\section*{Effective work function of a gate electrode screened by decaying gap states}

\textbf{Conventions.} The metal gate fills $z<0$ and the oxide fills $z>0$. The elementary charge is $e>0$, all band energies are electron energies, and $\varepsilon$ is the absolute permittivity of the oxide without the charge response of the gap states. The local vacuum energy $E_{\mathrm{vac}}(z)$ equals $-e$ times the electrostatic potential, up to a constant. The notation $z\to\infty$ means a depth in the oxide far beyond the reach of the gap states.

\textbf{Premises.} Gate and gap states are in equilibrium with one Fermi energy $E_F$. The gap states have the density
\begin{equation}
N(z)=N_0\,e^{-z/\lambda}
\label{eq:dos}
\end{equation}
per volume and energy, with both spin directions counted. It does not depend on energy between $E_F$ and the charge neutrality level $E_{\mathrm{CNL}}(z)$. That level lies at a fixed energy $\Phi_{\mathrm{CNL}}$ below $E_{\mathrm{vac}}(z)$. The oxide holds no other charge, the vacuum energy is continuous at $z=0$, and the field vanishes for $z\to\infty$.

\subsection*{Problem 1: The screening equation}

Let $u(z)=E_{\mathrm{CNL}}(z)-E_F$. Find the charge density in the gap states at zero temperature, and derive the differential equation for $u$. Express $u(0)$ by the work function $\Phi_M$ of the metal.

\textbf{Solution.} The gap states are neutral when they are filled up to $E_{\mathrm{CNL}}$. In equilibrium they are filled up to $E_F$. If $u>0$, the states between $E_F$ and $E_{\mathrm{CNL}}$ are empty, so $N u$ electrons per volume are missing. If $u<0$, there are $N|u|$ excess electrons. Both cases give
\begin{equation}
\rho(z)=e\,N(z)\,u(z).
\label{eq:rho}
\end{equation}
Because $\Phi_{\mathrm{CNL}}$ is fixed, $u$ differs from $-e$ times the potential by a constant. Poisson's equation sets the second derivative of the potential equal to $-\rho/\varepsilon$, hence
\begin{equation}
u''=\frac{e\rho}{\varepsilon}=\frac{e^2N_0}{\varepsilon}\,e^{-z/\lambda}\,u .
\end{equation}
With the screening length
\begin{equation}
L=\sqrt{\frac{\varepsilon}{e^2N_0}}
\label{eq:L}
\end{equation}
this becomes
\begin{equation}
u''(z)=\frac{e^{-z/\lambda}}{L^2}\,u(z).
\label{eq:ode}
\end{equation}
At the metal surface $E_{\mathrm{vac}}(0)-E_F=\Phi_M$. Subtracting $\Phi_{\mathrm{CNL}}$ gives the boundary value
\begin{equation}
u(0)=\Phi_M-\Phi_{\mathrm{CNL}} .
\label{eq:u0}
\end{equation}

\subsection*{Problem 2: The solution without a far field}

Solve equation (\ref{eq:ode}) with the variable
\begin{equation}
s(z)=x_0\,e^{-z/(2\lambda)},\qquad x_0=\frac{2\lambda}{L},
\end{equation}
and select the solution whose field vanishes for $z\to\infty$.

\textbf{Solution.} Since $ds/dz=-s/(2\lambda)$, two derivatives in $z$ give
\begin{equation}
u''=\frac{1}{4\lambda^2}\left(s^2\frac{d^2u}{ds^2}+s\frac{du}{ds}\right).
\end{equation}
The right side of equation (\ref{eq:ode}) is $s^2u/(4\lambda^2)$, because $s^2=4\lambda^2e^{-z/\lambda}/L^2$. Therefore
\begin{equation}
s^2\frac{d^2u}{ds^2}+s\frac{du}{ds}-s^2u=0 .
\end{equation}
This is the modified Bessel equation of order zero, with the general solution
\begin{equation}
u=A\,I_0(s)+B\,K_0(s).
\end{equation}
From $I_0'=I_1$ and $K_0'=-K_1$ follows
\begin{equation}
u'(z)=-\frac{s}{2\lambda}\left[A\,I_1(s)-B\,K_1(s)\right].
\label{eq:slope}
\end{equation}
The limit $z\to\infty$ is $s\to0$. There $sI_1(s)\to0$ and $sK_1(s)\to1$, so $u'\to B/(2\lambda)$. A vanishing far field requires $B=0$. As $I_0(0)=1$, the remaining constant is $A=u(\infty)$, and
\begin{equation}
u(z)=u(\infty)\,I_0\!\left(\frac{2\lambda}{L}\,e^{-z/(2\lambda)}\right).
\label{eq:profile}
\end{equation}

\subsection*{Problem 3: The pinning parameter}

The effective work function is $\Phi_{\mathrm{eff}}=E_{\mathrm{vac}}(\infty)-E_F$. Find the pinning parameter $S=d\Phi_{\mathrm{eff}}/d\Phi_M$ at fixed oxide and gap-state parameters.

\textbf{Solution.} The definition of $u$ gives
\begin{equation}
\Phi_{\mathrm{eff}}=\Phi_{\mathrm{CNL}}+u(\infty).
\end{equation}
Equation (\ref{eq:profile}) at $z=0$ gives $u(\infty)=u(0)/I_0(2\lambda/L)$. With the boundary value (\ref{eq:u0}),
\begin{equation}
\Phi_{\mathrm{eff}}=\Phi_{\mathrm{CNL}}+\frac{\Phi_M-\Phi_{\mathrm{CNL}}}{I_0(2\lambda/L)} .
\label{eq:phieff}
\end{equation}
The derivative with respect to $\Phi_M$ is
\begin{equation}
S=\frac{1}{I_0(2\lambda/L)},\qquad L=\sqrt{\frac{\varepsilon}{e^2N_0}} .
\label{eq:S}
\end{equation}
The power series of the Bessel function turns this into
\begin{equation}
\frac1S=\sum_{n=0}^{\infty}\frac{1}{(n!)^2}\left(\frac{\lambda}{L}\right)^{2n}
=1+\frac{\lambda^2}{L^2}+\frac{\lambda^4}{4L^4}+\dots
\label{eq:series}
\end{equation}
All terms are positive, so $0<S<1$ for $\lambda>0$ and $N_0>0$. For $\lambda/L\to0$ the parameter tends to 1, and $\Phi_{\mathrm{eff}}$ follows $\Phi_M$. For $\lambda/L\to\infty$ it tends to 0, and $\Phi_{\mathrm{eff}}$ is pinned at $\Phi_{\mathrm{CNL}}$.

\subsection*{Problem 4: Charge, dipole and depth of the charge}

Find the charge $Q$ per area in the gap states and its dipole moment $p=\int_0^\infty z\rho\,dz$ per area. Show that the mean depth $z_c=p/Q$ of the charge is smaller than $\lambda$ when $u(0)\neq0$.

\textbf{Solution.} Poisson's equation reads $\rho=\varepsilon u''/e$. With $u'(\infty)=0$ and the slope (\ref{eq:slope}) at $s=x_0$, $B=0$,
\begin{equation}
Q=\frac{\varepsilon}{e}\int_0^\infty u''\,dz=-\frac{\varepsilon}{e}\,u'(0)
=\frac{\varepsilon\,u(\infty)}{eL}\,I_1(x_0).
\label{eq:Q}
\end{equation}
For the dipole moment, integrate by parts. The boundary term $zu'$ vanishes at infinity, because $I_1(s)$ tends to $s/2$ and $u'$ therefore decays as $e^{-z/\lambda}$. This leaves
\begin{equation}
p=\frac{\varepsilon}{e}\int_0^\infty z\,u''\,dz=\frac{\varepsilon}{e}\left[u(0)-u(\infty)\right].
\label{eq:p}
\end{equation}
Since $\Phi_{\mathrm{eff}}-\Phi_M=u(\infty)-u(0)$, the work function shift is
\begin{equation}
\Phi_{\mathrm{eff}}-\Phi_M=-\frac{e\,p}{\varepsilon}.
\end{equation}
Negative charge in the oxide thus raises the effective work function. The ratio of (\ref{eq:p}) and (\ref{eq:Q}) is
\begin{equation}
z_c=L\,\frac{I_0(x_0)-1}{I_1(x_0)}
=\lambda\,\frac{I_0(x_0)-1}{(x_0/2)\,I_1(x_0)} .
\label{eq:zc}
\end{equation}
With $t=x_0^2/4=\lambda^2/L^2$, the two series are
\begin{equation}
I_0(x_0)-1=\sum_{n=1}^{\infty}\frac{t^n}{(n!)^2},\qquad
\frac{x_0}{2}I_1(x_0)=\sum_{n=1}^{\infty}\frac{n\,t^n}{(n!)^2}.
\end{equation}
The terms with $n=1$ agree, and each later term of the second series is larger by the factor $n$. Hence $z_c<\lambda$. For $t\to0$ the terms with $n=1$ dominate and $z_c\to\lambda$.

\subsection*{Problem 5: Comparison with a single charged sheet}

Replace the distributed states by a sheet at depth $\lambda$, with the same total density $D=N_0\lambda$ per area and energy. Find its pinning parameter $S_{\mathrm{sh}}$, and compare it with $S$.

\textbf{Solution.} The total density follows from $\int_0^\infty N\,dz=N_0\lambda$. The mean depth of the states, weighted with $N$, is $\lambda$, which fixes the position of the sheet. Beyond the sheet the field vanishes, so $u$ has the constant value $u(\infty)$ there. The sheet carries the charge $eDu(\infty)$ per area. Gauss's law gives the constant slope $-e^2Du(\infty)/\varepsilon$ of $u$ between metal and sheet, and thus
\begin{equation}
u(0)-u(\infty)=\frac{e^2D\lambda}{\varepsilon}\,u(\infty)=\frac{\lambda^2}{L^2}\,u(\infty).
\end{equation}
The pinning parameter of the sheet is
\begin{equation}
S_{\mathrm{sh}}=\frac{1}{1+\lambda^2/L^2}.
\label{eq:sheet}
\end{equation}
Its reciprocal consists of the first two terms of the series (\ref{eq:series}). The omitted terms are positive, so $S<S_{\mathrm{sh}}$: at equal total density and equal mean depth of the states, the distributed states pin more strongly.

The ratio $S/S_{\mathrm{sh}}$ tends to zero for $\lambda/L\to\infty$. The asymptotic form $I_0(x)\simeq e^x/\sqrt{2\pi x}$ gives
\begin{equation}
S\simeq 2\sqrt{\frac{\pi\lambda}{L}}\;e^{-2\lambda/L},\qquad
S_{\mathrm{sh}}\simeq\frac{L^2}{\lambda^2}.
\end{equation}
The distributed states suppress $S$ exponentially in $\lambda/L$, the sheet by a power. In the distributed case the states near the metal reduce $u$ before it reaches the deeper ones, and these reduce it again.

The curves for the distributed states and the sheet start together at 1 and separate as $\lambda/L$ grows. They show the pinning parameters $S$ and $S_{\mathrm{sh}}$ on a logarithmic scale against $\lambda/L$, the only parameter on which they depend. At large $\lambda/L$ the curve of $S$ falls almost as a straight line, while that of $S_{\mathrm{sh}}$ flattens.

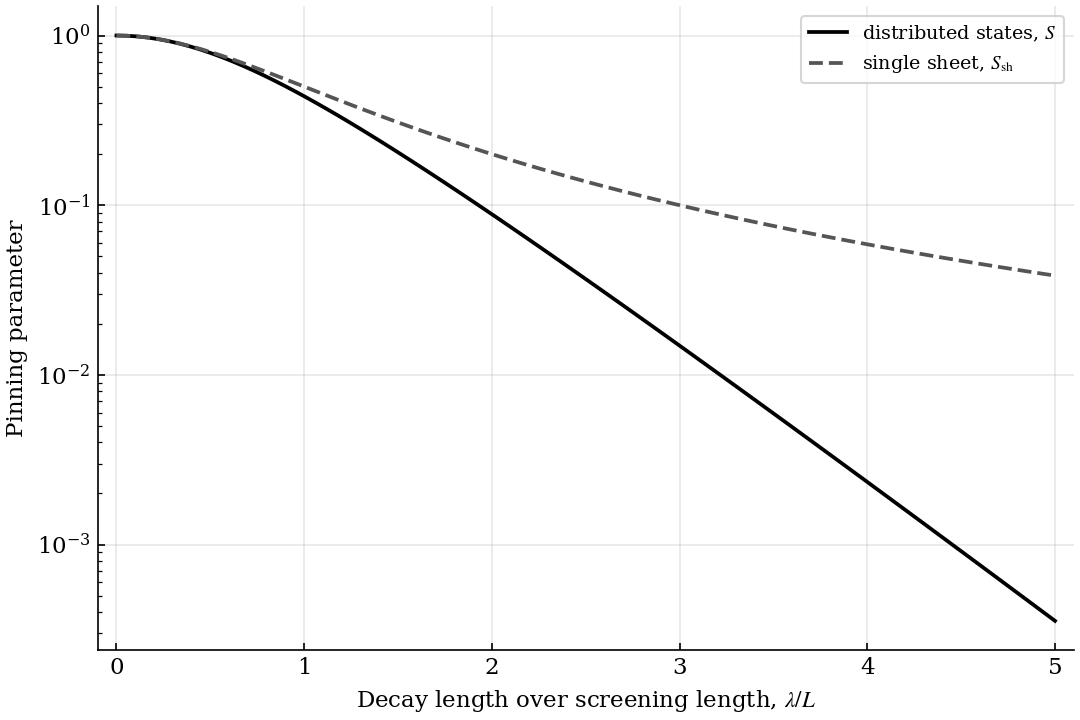

\subsection*{Problem 6: An aluminium gate on a model silicon dioxide}

An Al gate with a (100) surface has the work function $\Phi_M=4.31$~eV (compiled value, Richard Tran 2019). The oxide is a model of silicon dioxide with these assumed parameters: relative permittivity 4, decay length $\lambda=0.08$~nm, gap-state density $N_0=10$~eV$^{-1}$\,nm$^{-3}$, and neutrality level at $\Phi_{\mathrm{CNL}}=5$~eV below the vacuum energy.

(a) Find $S$ and the effective work function. (b) Find the charge in the gap states and its mean depth. (c) Compare with the sheet. (d) Determine how $S$ responds to $\lambda$ at fixed $N_0$, and evaluate it also for the assumed decay lengths 0.07~nm and 0.09~nm.

\textbf{Solution.} (a) The screening length (\ref{eq:L}) and the argument of the Bessel function are
\begin{equation}
L=0.149\ \mathrm{nm},\qquad x_0=\frac{2\lambda}{L}=1.08.
\end{equation}
Equation (\ref{eq:S}) then gives
\begin{equation}
S=\frac{1}{I_0(x_0)}=0.763.
\end{equation}
The boundary value is $u(0)=\Phi_M-\Phi_{\mathrm{CNL}}=-0.69$~eV. From equation (\ref{eq:phieff}),
\begin{equation}
\Phi_{\mathrm{eff}}=\Phi_{\mathrm{CNL}}+S\,u(0)=4.474\ \mathrm{eV}.
\end{equation}
The gap states shift the work function by $\Phi_{\mathrm{eff}}-\Phi_M=0.164$~eV, towards the neutrality level.

(b) Equation (\ref{eq:Q}), divided by $e$, gives the charge in units of $e$ per area:
\begin{equation}
\frac{Q}{e}=\frac{\varepsilon\,S\,u(0)}{e^2L}\,I_1(x_0)=-0.485\ \mathrm{nm}^{-2}.
\end{equation}
The charge is negative, because $E_{\mathrm{CNL}}$ lies below $E_F$ and the states between them are filled. This agrees with the positive shift in part (a). Equation (\ref{eq:zc}) gives the mean depth $z_c=0.0746$~nm, which is smaller than $\lambda$.

(c) Equation (\ref{eq:sheet}) gives $S_{\mathrm{sh}}=0.775$. The sheet would lead to $\Phi_{\mathrm{CNL}}+S_{\mathrm{sh}}u(0)=4.465$~eV. The distributed states bring the effective work function closer to $\Phi_{\mathrm{CNL}}$, as the inequality $S<S_{\mathrm{sh}}$ demands.

(d) At fixed $N_0$ and $\varepsilon$ the length $L$ is fixed and $x_0$ is proportional to $\lambda$. Differentiation of $\ln S=-\ln I_0(x_0)$ yields
\begin{equation}
\frac{d\ln S}{d\ln\lambda}=-x_0\,\frac{I_1(x_0)}{I_0(x_0)}=-0.509.
\end{equation}
The negative sign means that deeper gap states pin more strongly. Equations (\ref{eq:S}) and (\ref{eq:phieff}) give the values in the table.

\begin{center}
\begin{tabular}{ccc}
$\lambda$ (nm) & $S$ & $\Phi_{\mathrm{eff}}$ (eV)\\
\hline
0.07 & 0.810 & 4.441\\
0.08 & 0.763 & 4.474\\
0.09 & 0.714 & 4.508
\end{tabular}
\end{center}

The work function of the Al surface is the compiled value. The pinning parameters, charges and effective work functions rest on the assumed oxide parameters and belong to the model:
\begin{equation}
\Phi_{\mathrm{eff}}=\Phi_{\mathrm{CNL}}+\frac{\Phi_M-\Phi_{\mathrm{CNL}}}{I_0(2\lambda/L)}=4.474\ \mathrm{eV}
\quad\mathrm{at}\quad \lambda=0.08\ \mathrm{nm}.
\end{equation}